# Rotational invariants and the second moment of crystal-field levels

An ion in a solid feels the potential of its neighbours. This crystal field splits the $2J+1$ degenerate states of a free-ion multiplet of total angular momentum $J$. The parameters that describe the field depend on the choice of coordinate axes, whereas the energy levels do not. We construct one combination of parameters for each multipole rank that is independent of the axes, and show that these combinations fix the mean-square splitting of the multiplet. We then apply the result to a model of the $^7F_1$ multiplet of Eu³⁺ in Y₂O₃.

## 1. Premises and conventions

The derivation rests on three premises.

1. **One open shell.** The ion has $N$ electrons in a shell of orbital angular momentum $l$. They share one radial function $P(r)/r$, normalised by $\int_0^\infty P^2\,dr=1$.
2. **A one-electron field.** The surroundings act on each electron through the same real, spin-independent potential energy $V(r,\Omega)$, where $\Omega$ denotes the direction from the nucleus.
3. **One multiplet.** The free-ion Hamiltonian is invariant under rotations, and the multiplet consists of the states $|JM\rangle$, $M=-J,\dots,J$, of one of its levels. The field is treated in first-order degenerate perturbation theory. The split levels, measured from the free-ion level, are thus the eigenvalues of the matrix of the field within these states, and matrix elements to other multiplets are left out.

We use spherical harmonics $Y_{kq}$ with Condon–Shortley phases, in Racah's normalisation:

$$c^k_q(\Omega)=\sqrt{\frac{4\pi}{2k+1}}\;Y_{kq}(\Omega),\qquad q=-k,\dots,k .$$

The index $k$ is the rank and $q$ is the component. In this normalisation $c^0_0=1$, and the conjugation and orthogonality rules of the $Y_{kq}$ become

$$c^{k*}_q=(-1)^q c^k_{-q},\qquad \frac{1}{4\pi}\int c^{k*}_q\,c^{k'}_{q'}\,d\Omega=\frac{\delta_{kk'}\delta_{qq'}}{2k+1}. \tag{1}$$

By premise 1, every matrix element within the shell contains the same radial average of the potential. Expanding that average in harmonics defines the crystal-field parameters $B^k_q$, which are energies:

$$\bar V(\Omega)=\int_0^\infty P(r)^2\,V(r,\Omega)\,dr=\sum_{k,q}B^k_q\,c^k_q(\Omega). \tag{2}$$

Because $\bar V$ is real, the first rule in (1) requires

$$B^k_{-q}=(-1)^q B^{k*}_q . \tag{3}$$

Each rank therefore has $2k+1$ real parameters: the real number $B^k_0$, and the real and imaginary parts of the $k$ parameters with $q>0$. Summing (2) over the electrons gives the crystal-field Hamiltonian

$$H=\sum_{k,q}B^k_q\,C^k_q,\qquad C^k_q=\sum_{i=1}^{N}c^k_q(\Omega_i). \tag{4}$$

Lower-case $c^k_q$ refers to one electron and upper-case $C^k_q$ to the whole shell.

Two selection rules shorten the sum. The product of two orbitals of the same shell is even under inversion, while $c^k_q$ has parity $(-1)^k$, so odd ranks have zero matrix elements. The same product contains harmonics of rank $2l$ at most, so ranks above $2l$ have zero matrix elements too. For an f shell, $l=3$, the remaining ranks are $k=0,2,4,6$.

## 2. One invariant for each rank

Define the strength $S_k\ge 0$ of rank $k$ by

$$S_k^2=\frac{1}{2k+1}\sum_{q=-k}^{k}|B^k_q|^2=\frac{1}{2k+1}\left[(B^k_0)^2+2\sum_{q=1}^{k}|B^k_q|^2\right], \tag{5}$$

where the second form uses (3).

Now turn the coordinate axes and leave the ion and its neighbours in place. Let $U$ be the unitary operator of the rotation that carries the old axes into the new ones. The operators referred to the new axes are $C'^k_q=UC^k_qU^\dagger$. Harmonics of one rank transform among themselves, so

$$C'^k_q=\sum_{p}C^k_p\,D^k_{pq},\qquad D^k_{pq}=\langle kp|U|kq\rangle . \tag{6}$$

The Wigner matrix $D^k$ represents a unitary operator on a subspace that this operator maps into itself. It is therefore a unitary matrix:

$$\sum_q D^k_{pq}\,D^{k*}_{p'q}=\delta_{pp'} .$$

The Hamiltonian is the same operator in both descriptions, so $\sum_q B'^k_qC'^k_q=\sum_p B^k_pC^k_p$ for each rank. Inserting (6) and comparing the coefficients of $C^k_p$ gives $B^k_p=\sum_q D^k_{pq}B'^k_q$. Unitarity inverts this relation:

$$B'^k_q=\sum_p D^{k*}_{pq}\,B^k_p . \tag{7}$$

Take the squared modulus of (7) and sum over $q$:

$$\sum_q|B'^k_q|^2=\sum_{p,p'}B^{k*}_pB^k_{p'}\sum_q D^k_{pq}D^{k*}_{p'q}=\sum_p|B^k_p|^2 . \tag{8}$$

Hence $S'_k=S_k$. The parameters of one rank form a vector with $2k+1$ components, and a rotation of the axes changes the components while preserving the length.

The factor $1/(2k+1)$ gives $S_k$ a direct meaning. Let $\bar V_k=\sum_q B^k_qc^k_q$ be the rank-$k$ part of the potential. The orthogonality rule in (1) yields

$$\frac{1}{4\pi}\int \bar V_k^2\,d\Omega=\sum_q\frac{|B^k_q|^2}{2k+1}=S_k^2 . \tag{9}$$

Thus $S_k$ is the root-mean-square value of the rank-$k$ potential over all directions.

## 3. Traces within a multiplet

The sum of the eigenvalues of a Hermitian matrix is its trace, and the sum of their squares is the trace of its square. We can therefore find the mean and the variance of the levels from traces, without diagonalising $H$.

By (6), the $C^k_q$ form a spherical tensor of rank $k$. They do not act on spin, so they transform in the same way when space and spin are rotated together, and they are tensors with respect to the total angular momentum. The Wigner–Eckart theorem then applies. We write it as

$$\langle JM|C^k_q|JM'\rangle=(-1)^{J-M}\begin{pmatrix}J&k&J\\-M&q&M'\end{pmatrix}R_k,\qquad R_k\equiv\langle J\|C^k\|J\rangle . \tag{10}$$

This equation fixes our normalisation of the reduced matrix element $R_k$. The array in parentheses is a Wigner 3j symbol, a real number that, together with the phase $(-1)^{J-M}$, carries the whole dependence on $M$, $q$ and $M'$. The factor $R_k$ contains the electronic structure of the multiplet and is the same for all components. The 3j symbol vanishes unless $M=M'+q$ and $k\le 2J$, and we set $R_k=0$ for $k>2J$.

For ranks $k,k'\le 2J$, the 3j symbols obey the orthogonality relation

$$\sum_{M,M'}\begin{pmatrix}J&k&J\\-M&q&M'\end{pmatrix}\begin{pmatrix}J&k'&J\\-M&q'&M'\end{pmatrix}=\frac{\delta_{kk'}\delta_{qq'}}{2k+1}. \tag{11}$$

From here on, each operator stands for its matrix within the multiplet, and Tr is the trace over the $2J+1$ states. For any two matrices, $\mathrm{Tr}(A^\dagger A')=\sum_{M,M'}A^*_{MM'}A'_{MM'}$. Insert (10) for both factors. The two phases multiply to $(-1)^{2(J-M)}=1$, because $J-M$ is an integer for integer and half-integer $J$ alike. Relation (11) then gives

$$\mathrm{Tr}\left[(C^k_q)^\dagger\,C^{k'}_{q'}\right]=\delta_{kk'}\,\delta_{qq'}\,\frac{|R_k|^2}{2k+1}. \tag{12}$$

Operators that differ in rank or in component are orthogonal under the trace.

One special case is needed. Since $c^0_0=1$, the operator $C^0_0$ is $N$ times the unit matrix. Choosing it as the first factor in (12) shows that

$$\mathrm{Tr}\,C^k_q=0\qquad (k>0). \tag{13}$$

## 4. The second moment

Let $E_1,\dots,E_{2J+1}$ be the eigenvalues of $H$, with a degenerate level listed as many times as it has states. Their mean is the barycentre $\bar E$. By (4) and (13),

$$\bar E=\frac{\mathrm{Tr}\,H}{2J+1}=N B^0_0 . \tag{14}$$

Rank zero shifts the multiplet as a whole, and the other ranks leave the barycentre in place. The part of the Hamiltonian that splits the levels is

$$W=H-\bar E=\sum_{k>0}\sum_q B^k_q\,C^k_q .$$

Define the mean-square splitting, or second moment, as

$$\sigma^2=\frac{1}{2J+1}\sum_{n=1}^{2J+1}(E_n-\bar E)^2=\frac{\mathrm{Tr}\,W^2}{2J+1}. \tag{15}$$

The potential is real, so $W$ is Hermitian and $W^2=W^\dagger W$. Expanding both factors and using (12),

$$\mathrm{Tr}\,W^2=\sum_{k,k'>0}\;\sum_{q,q'}B^{k*}_qB^{k'}_{q'}\,\mathrm{Tr}\left[(C^k_q)^\dagger C^{k'}_{q'}\right]=\sum_{k>0}|R_k|^2\sum_q\frac{|B^k_q|^2}{2k+1}.$$

The inner sum is $S_k^2$ of (5). Dividing by $2J+1$ gives the result:

$$\boxed{\;\sigma^2=\frac{1}{2J+1}\sum_{k>0}S_k^2\,\left|\langle J\|C^k\|J\rangle\right|^2\;} \tag{16}$$

The sum runs over even $k$ from 2 up to the smaller of $2l$ and $2J$. Equation (16) holds under premises 1 to 3, with the normalisations (2) and (10). No site symmetry and no particular scheme of coupling spin to orbit entered its derivation.

Three consequences follow.

- **Each term is a product of two separate factors.** The strength $S_k$ describes the field acting on the shell and is common to all its multiplets. The reduced element describes the multiplet and is independent of the field. Both are independent of the axes.
- **Ranks add in quadrature.** There is no cross term such as $B^2_0B^4_0$, although the two corresponding operators both contribute to the diagonal of $W$. Their products cancel in the trace by (12). Reversing the sign of one rank, or rotating it relative to the others, leaves $\sigma$ unchanged.
- **Two fields of the same rank can interfere.** If a defect adds $\delta B^k_q$ to the field of the host, (5) shows that $S_k^2$ changes by $\sum_q\left[2\,\mathrm{Re}(B^{k*}_q\,\delta B^k_q)+|\delta B^k_q|^2\right]/(2k+1)$. The parameters of the two sources must therefore be added before the strength is formed.

## 5. The multiplet $^7F_1$

We model Eu³⁺ as six 4f electrons and add a fourth premise: the multiplet belongs to the pure Russell–Saunders term $^7F$. Its total orbital angular momentum is 3 and its total spin is 3, and the two are coupled to $J=1$. Since $2J=2$, the sum (16) reduces to its $k=2$ term. One matrix element suffices to fix $R_2$, and we choose $\langle 1,0|C^2_0|1,0\rangle$, where the states are labelled $|J,M\rangle$.

### The reduced matrix element

**One electron.** For an orbital with magnetic quantum number $m$, the standard integral over three spherical harmonics gives

$$\langle lm|c^2_0|lm\rangle=\frac{l(l+1)-3m^2}{(2l-1)(2l+3)}=\frac{4-m^2}{15}\qquad(l=3). \tag{17}$$

These values sum to zero over the seven orbitals, because $\sum_{m=-3}^{3}m^2=28$.

**Six electrons.** In the states with spin projection $M_S=3$, all six spins are parallel and one of the seven orbitals is empty. If the empty orbital has quantum number $m$, the total orbital projection is $M_L=-m$. The seven Slater determinants of this kind are the seven orbital states of $^7F$. The expectation value of a one-electron operator in a determinant is the sum over the occupied orbitals. Here that is the sum over all seven, which is zero, minus the term of the empty orbital:

$$\langle M_L,M_S|C^2_0|M_L,M_S\rangle=\frac{M_L^2-4}{15}. \tag{18}$$

The operator does not act on spin, so (18) holds for every $M_S$. Having $q=0$, it is also diagonal in $M_L$.

**Coupling to $J=1$.** The $J=0$ state of two angular momenta equal to 3 is proportional to $\sum_m(-1)^{3-m}|M_L=m,M_S=-m\rangle$. The operator $L_z$ is the zero component of a vector, so acting with it on a $J=0$ state produces a state with $J=1$ and $M=0$. It multiplies each term by $m$, and after normalisation

$$|1,0\rangle=\frac{1}{\sqrt{28}}\sum_{m=-3}^{3}(-1)^{3-m}\,m\;|M_L=m,M_S=-m\rangle . \tag{19}$$

The weight of each term is $m^2/28$, so the mean of $M_L^2$ is $2(1^4+2^4+3^4)/28=7$. With (18),

$$\langle 1,0|C^2_0|1,0\rangle=\frac{7-4}{15}=\frac15 . \tag{20}$$

For $J=1$, $k=2$ and $M=M'=q=0$, the 3j symbol in (10) is $\sqrt{2/15}$ and the phase is $-1$. Therefore $-\sqrt{2/15}\,R_2=1/5$, or

$$R_2=-\sqrt{\frac{3}{10}} .$$

Inserting this and $2J+1=3$ into (16) gives

$$\sigma^2=\frac{S_2^2}{10},\qquad\text{that is,}\qquad S_2^2=\frac{10}{3}\sum_{n=1}^{3}(E_n-\bar E)^2 . \tag{21}$$

The three level positions thus determine $S_2$, whatever the site symmetry or the orientation of the axes.

### The explicit matrix

We can confirm (21) by writing out $W$. For a unit vector $(x,y,z)$, the rank-2 harmonics are

$$c^2_0=\tfrac12(3z^2-1),\qquad c^2_{\pm1}=\mp\sqrt{\tfrac32}\,z(x\pm iy),\qquad c^2_{\pm2}=\sqrt{\tfrac38}\,(x\pm iy)^2 . \tag{22}$$

Replace $x,y,z$ by the components of $\mathbf J$ in units of $\hbar$, symmetrise the products, and replace $1=x^2+y^2+z^2$ by $J(J+1)=2$. The result is again a tensor of rank 2. By the Wigner–Eckart theorem it is proportional to $C^2_q$ within the multiplet, and it is called an operator equivalent. Equation (20) fixes the common factor as $-1/5$. With $J_\pm=J_x\pm iJ_y$,

$$C^2_0=-\frac{3J_z^2-2}{10},\qquad C^2_{\pm1}=\pm\frac{\sqrt6}{20}\,(J_zJ_\pm+J_\pm J_z),\qquad C^2_{\pm2}=-\frac{\sqrt6}{20}\,J_\pm^2 .$$

Write $B_q$ for $B^2_q$. The nonzero elements of $J_\pm$ equal $\sqrt2$, so in the basis $M=1,0,-1$,

$$W=\frac{1}{10}\begin{pmatrix}-B_0&\sqrt3\,B_1&-\sqrt6\,B_2\\ \sqrt3\,B_1^*&2B_0&-\sqrt3\,B_1\\ -\sqrt6\,B_2^*&-\sqrt3\,B_1^*&-B_0\end{pmatrix}. \tag{23}$$

The squared moduli of the nine entries add up to $\mathrm{Tr}\,W^2=\tfrac{3}{50}\left(B_0^2+2|B_1|^2+2|B_2|^2\right)=\tfrac{3}{10}S_2^2$. Division by 3 reproduces (21).

### Bounds on the total splitting

Let $\Delta$ be the distance between the highest and lowest levels, and let $\varepsilon$ be the middle level measured from the barycentre. The three deviations sum to zero, so the outer ones are $-\varepsilon/2\pm\Delta/2$. Definition (15) then gives

$$6\sigma^2=\Delta^2+3\varepsilon^2 .$$

The middle level lies between the outer ones, which requires $|\varepsilon|\le\Delta/3$. Hence $\Delta^2\le6\sigma^2\le\tfrac43\Delta^2$, and with (21),

$$\sqrt{\tfrac{9}{20}}\;S_2\le\Delta\le\sqrt{\tfrac35}\;S_2 . \tag{24}$$

The lower bound is reached when two levels coincide, and the upper bound when the three are equally spaced.

## 6. Numerical illustration: a model of Eu³⁺ in Y₂O₃

As a model of the ion in the oxide, assume a site with a twofold rotation axis, and take that axis as $z$. A rotation by $\pi$ about $z$ multiplies $c^k_q$ by $(-1)^q$ and must leave the potential unchanged, so $B_1=0$. By (7), turning the axes through an angle $\gamma$ about $z$ multiplies $B_2$ by $e^{2i\gamma}$, so we can choose $x$ to make $B_2$ real and positive.

We assume the round values $B_0$ = −30 meV and $B_2$ = 80 meV. They are parameters of the model, and the results below belong to the model and not to the real material. Ranks 4 and 6 need no values, since they exceed $2J$.

**From the invariant.** Equation (5) gives $S_2=\sqrt{(B_0^2+2B_2^2)/5}$ = 52.35 meV. Equation (21) then predicts a root-mean-square splitting $\sigma$ = 16.55 meV.

**From the levels.** With $B_1=0$ and $B_2$ real, the eigenvectors of (23) are $|1,0\rangle$ and $(|1,1\rangle\pm|1,-1\rangle)/\sqrt2$. Their energies relative to the barycentre are

$$\frac{B_0}{5}\qquad\text{and}\qquad-\frac{B_0}{10}\mp\frac{\sqrt6}{10}\,B_2 .$$

**In tilted axes.** Now describe the same site in axes turned about $y$ through $\beta$ = 30°, so that $x=x'\cos\beta+z'\sin\beta$, $y=y'$ and $z=z'\cos\beta-x'\sin\beta$. For real parameters, (3) and (22) give

$$\bar V_2=\tfrac12B_0(3z^2-1)-\sqrt6\,B_1\,xz+\sqrt{\tfrac32}\,B_2\,(x^2-y^2).$$

Substitute the primed coordinates with $B_1=0$, use $x'^2+y'^2+z'^2=1$, and collect the terms into the same form. The new parameters are

$$B'_0=\tfrac12(3\cos^2\beta-1)\,B_0+\sqrt{\tfrac32}\,\sin^2\beta\;B_2,$$

$$B'_1=\left(\sqrt{\tfrac32}\,B_0-B_2\right)\sin\beta\cos\beta,$$

$$B'_2=\sqrt{\tfrac38}\,\sin^2\beta\;B_0+\tfrac12(1+\cos^2\beta)\,B_2 .$$

The matrix (23) now has no zero entries, and we diagonalise it numerically. The table compares the two descriptions, with the levels measured from the barycentre.

| Quantity (meV) | $z$ along the twofold axis | Tilted axes |
|---|---|---|
| $B_0$ | -30.00 | 5.74 |
| $B_1$ | 0 | -50.55 |
| $B_2$ | 80.00 | 65.41 |
| $S_2$ from (5) | 52.35 | 52.35 |
| Lowest level | -16.60 | -16.60 |
| Middle level | -6.00 | -6.00 |
| Highest level | 22.60 | 22.60 |
| $\sigma$ from the levels, by (15) | 16.55 | 16.55 |

The tilt changes all three parameters and reverses the sign of $B_0$, yet it leaves $S_2$ and the levels unchanged. The total splitting is $\Delta$ = 39.19 meV, between the bounds of 35.11 meV and 40.55 meV set by (24). In both sets of axes the levels give $\sigma$ = 16.55 meV, the value that (16) predicts from the invariant without diagonalisation.

The parameter $B_2$ is varied in the figure, with $z$ along the twofold axis and $B_0$ held at −30 meV. The invariant $S_2$ fixes $\sigma$ exactly and confines the total splitting $\Delta$ to the narrow band between the bounds (24). The splitting touches the upper bound at $B_2$ = 12.2 meV, where the levels are equally spaced, and the lower bound at $B_2=0$ and $B_2$ = 36.7 meV, where two levels coincide.

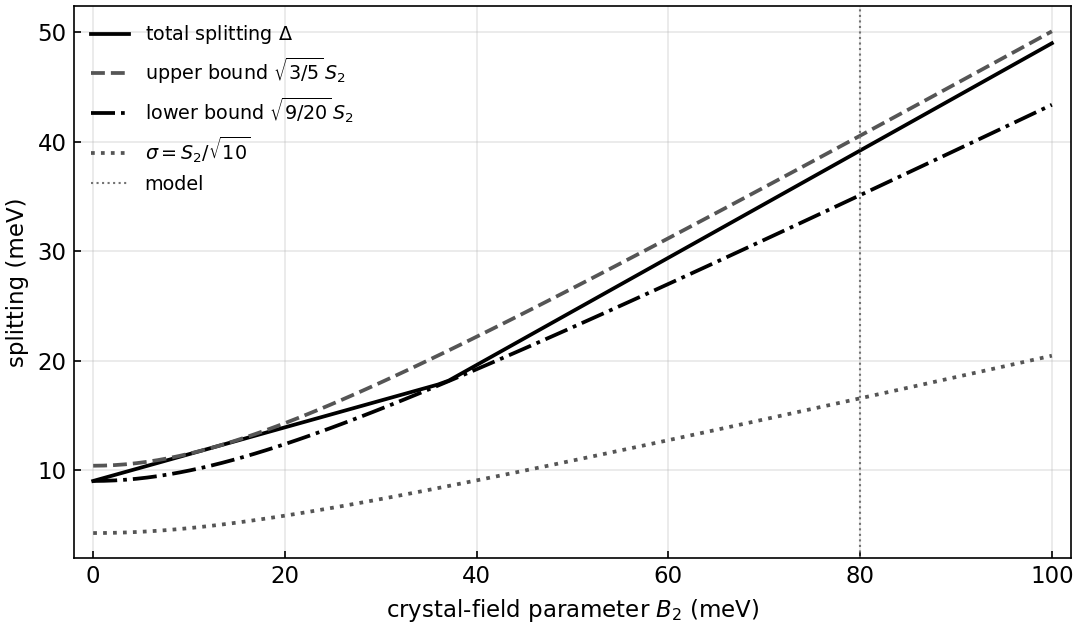

